## Problem

A model oxide of the type CeO$_{2-x}$ is equilibrated at 1200 K with flowing H$_2$O–H$_2$–Ar. At the oxide surface the mole fractions are $y_{\mathrm{H_2O}}$ = 0.02 and $y_{\mathrm{H_2}}$ = 0.48; the remainder is Ar with the equilibrium trace of O$_2$. The total pressure $P$ is first 1 bar, then 10 bar, at the same $y_{\mathrm{H_2O}}$ and $y_{\mathrm{H_2}}$.

In a separate chamber at the same temperature, a model metal that dissolves carbon is equilibrated with one of two mixtures, each diluted with Ar:

- mixture A: $y_{\mathrm{CO}}$ = 0.40, $y_{\mathrm{CO_2}}$ = 0.10
- mixture B: $y_{\mathrm{CH_4}}$ = 0.002, $y_{\mathrm{H_2}}$ = 0.50

These fractions are also held fixed at both pressures.

**Data.** The following Gibbs energies at 1200 K are assumed model parameters:

| Process | Symbol | Value (kJ/mol) |
|---|---|---|
| H$_2$ + ½O$_2$ → H$_2$O | $\Delta G_1^\circ$ | −180 |
| O (oxide) → ½O$_2$, without configurational entropy | $\Delta G_2^\circ$ | 280 |
| 2CO → C + CO$_2$ | $\Delta G_3^\circ$ | 40 |
| CH$_4$ → C + 2H$_2$ | $\Delta G_4^\circ$ | −40 |

**Conventions.** Gases are ideal, with $a_i=p_i/p^\circ$, $p_i=y_iP$ and $p^\circ$ = 1 bar. Carbon activity refers to graphite. Gibbs energies of condensed phases are taken as independent of pressure. In the oxide, each missing O leaves one vacancy and two Ce$^{3+}$ ions; vacancies and Ce$^{3+}$ are distributed at random on their own sublattices.

Find:

(a) the oxygen pressure and the oxygen chemical potential at both total pressures;
(b) the composition $x$;
(c) the carbon activity for each mixture at both total pressures.

## Solution

### (a) Oxygen potential

Equilibrium of the first reaction requires

$$\mu_{\mathrm{H_2O}}=\mu_{\mathrm{H_2}}+\tfrac12\mu_{\mathrm{O_2}} .$$

Inserting $\mu_i=\mu_i^\circ+RT\ln a_i$ and solving for the oxygen activity gives

$$\ln a_{\mathrm{O_2}}=2\ln\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}+\frac{2\Delta G_1^\circ}{RT}
=2\ln\frac{y_{\mathrm{H_2O}}}{y_{\mathrm{H_2}}}+\frac{2\Delta G_1^\circ}{RT}.$$

The total pressure cancels.

With $RT$ = (8.314 J/(mol K))(1200 K) = 9.977 kJ/mol,

$\ln a_{\mathrm{O_2}}$ = 2 ln(0.02/0.48) + 2(−180 kJ/mol)/(9.977 kJ/mol) = −42.44.

Hence $p_{\mathrm{O_2}}=a_{\mathrm{O_2}}p^\circ$ = **3.71 × 10⁻¹⁹ bar** at both total pressures.

Exchange of oxygen between oxide and gas sets $\mu_{\mathrm O}=\tfrac12\mu_{\mathrm{O_2}}$, so

$\mu_{\mathrm O}-\tfrac12\mu_{\mathrm{O_2}}^\circ=\tfrac12RT\ln a_{\mathrm{O_2}}$ = **−211.7 kJ/mol**.

### (b) Oxide composition

One mole of formula units has one mole of Ce sites, of which a fraction $2x$ is Ce$^{3+}$, and two moles of O sites, of which a fraction $x/2$ is vacant. The configurational entropy is

$$\begin{aligned}s=&-R\left[2x\ln 2x+(1-2x)\ln(1-2x)\right]\\&-2R\left[\tfrac x2\ln\tfrac x2+\left(1-\tfrac x2\right)\ln\left(1-\tfrac x2\right)\right].\end{aligned}$$

The molar Gibbs energy of the oxide is

$$g(x)=g(0)+x\left(\Delta G_2^\circ-\tfrac12\mu_{\mathrm{O_2}}^\circ\right)-Ts(x).$$

The oxide exchanges oxygen with the gas, so $g+x\mu_{\mathrm O}$ is minimised. Setting its derivative to zero gives

$$\Delta G_2^\circ+RT\ln\left[\frac{x}{2-x}\left(\frac{2x}{1-2x}\right)^2\right]+\tfrac12RT\ln a_{\mathrm{O_2}}=0 .$$

Substituting the result of (a),

$$\frac{4x^3}{(2-x)(1-2x)^2}=q,\qquad q=\frac{y_{\mathrm{H_2}}}{y_{\mathrm{H_2O}}}\exp\left(-\frac{\Delta G_1^\circ+\Delta G_2^\circ}{RT}\right).$$

Here $q$ = (0.48/0.02) exp[−(100 kJ/mol)/(9.977 kJ/mol)] = 0.00107.

The left side rises from 0 without bound on $0<x<1/2$, so there is one root:

$x$ = **0.0722**, or CeO$_{2-x}$ with $2-x$ = 1.928.

Since $q$ does not contain $P$, this composition holds at both total pressures.

### (c) Carbon activity

For mixture A, $2\mu_{\mathrm{CO}}=\mu_{\mathrm C}+\mu_{\mathrm{CO_2}}$ gives

$$a_{\mathrm C}=e^{-\Delta G_3^\circ/RT}\,\frac{a_{\mathrm{CO}}^2}{a_{\mathrm{CO_2}}}
=e^{-\Delta G_3^\circ/RT}\,\frac{y_{\mathrm{CO}}^2}{y_{\mathrm{CO_2}}}\,\frac{P}{p^\circ}.$$

For mixture B, $\mu_{\mathrm{CH_4}}=\mu_{\mathrm C}+2\mu_{\mathrm{H_2}}$ gives

$$a_{\mathrm C}=e^{-\Delta G_4^\circ/RT}\,\frac{a_{\mathrm{CH_4}}}{a_{\mathrm{H_2}}^2}
=e^{-\Delta G_4^\circ/RT}\,\frac{y_{\mathrm{CH_4}}}{y_{\mathrm{H_2}}^2}\,\frac{p^\circ}{P}.$$

The exponential factors are 0.0182 for A and 55.1 for B. The activities, which are dimensionless, are:

| Mixture | $P$ = 1 bar | $P$ = 10 bar | Scaling |
|---|---|---|---|
| A: CO–CO$_2$ | 0.0290 | 0.290 | $\propto P$ |
| B: CH$_4$–H$_2$ | 0.441 | 0.0441 | $\propto 1/P$ |

All four values lie below 1, so $\mu_{\mathrm C}<\mu_{\mathrm C}^\circ$ and none of these states has a driving force for precipitating graphite.

The rising line of mixture A crosses the falling line of mixture B at $P$ = 3.90 bar, where both gases impose the same carbon activity. The plot shows $a_{\mathrm C}$ against total pressure at 1200 K, with the mole fractions of each mixture held fixed. Both lines lie below the graphite value only between 0.441 bar, where B reaches it, and 34.4 bar, where A does.

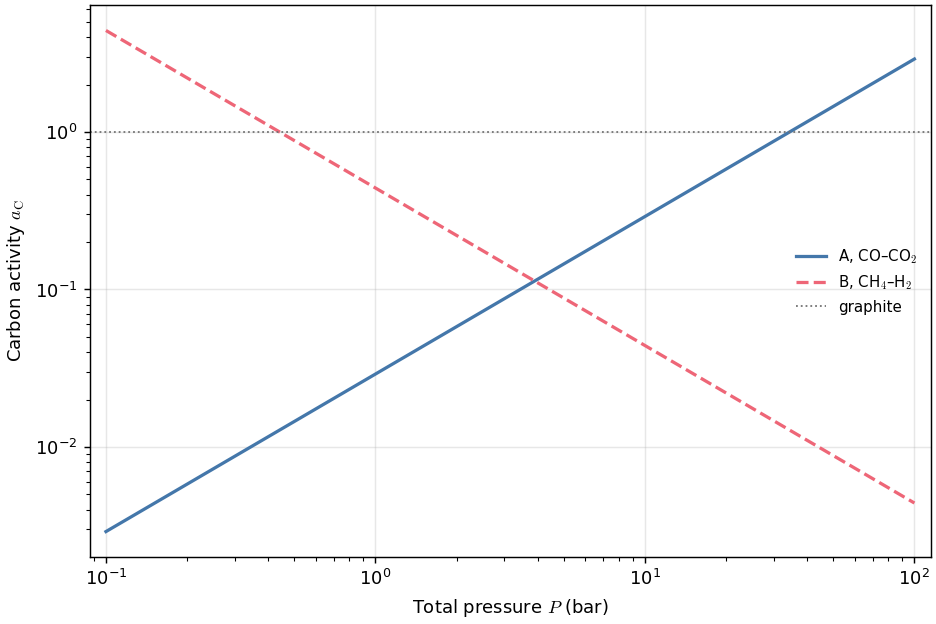

**Result.** At fixed gas composition, the H$_2$O/H$_2$ ratio fixes the oxygen activity independently of $P$, while the carbon activity rises in proportion to $P$ in CO–CO$_2$ and falls as $1/P$ in CH$_4$–H$_2$.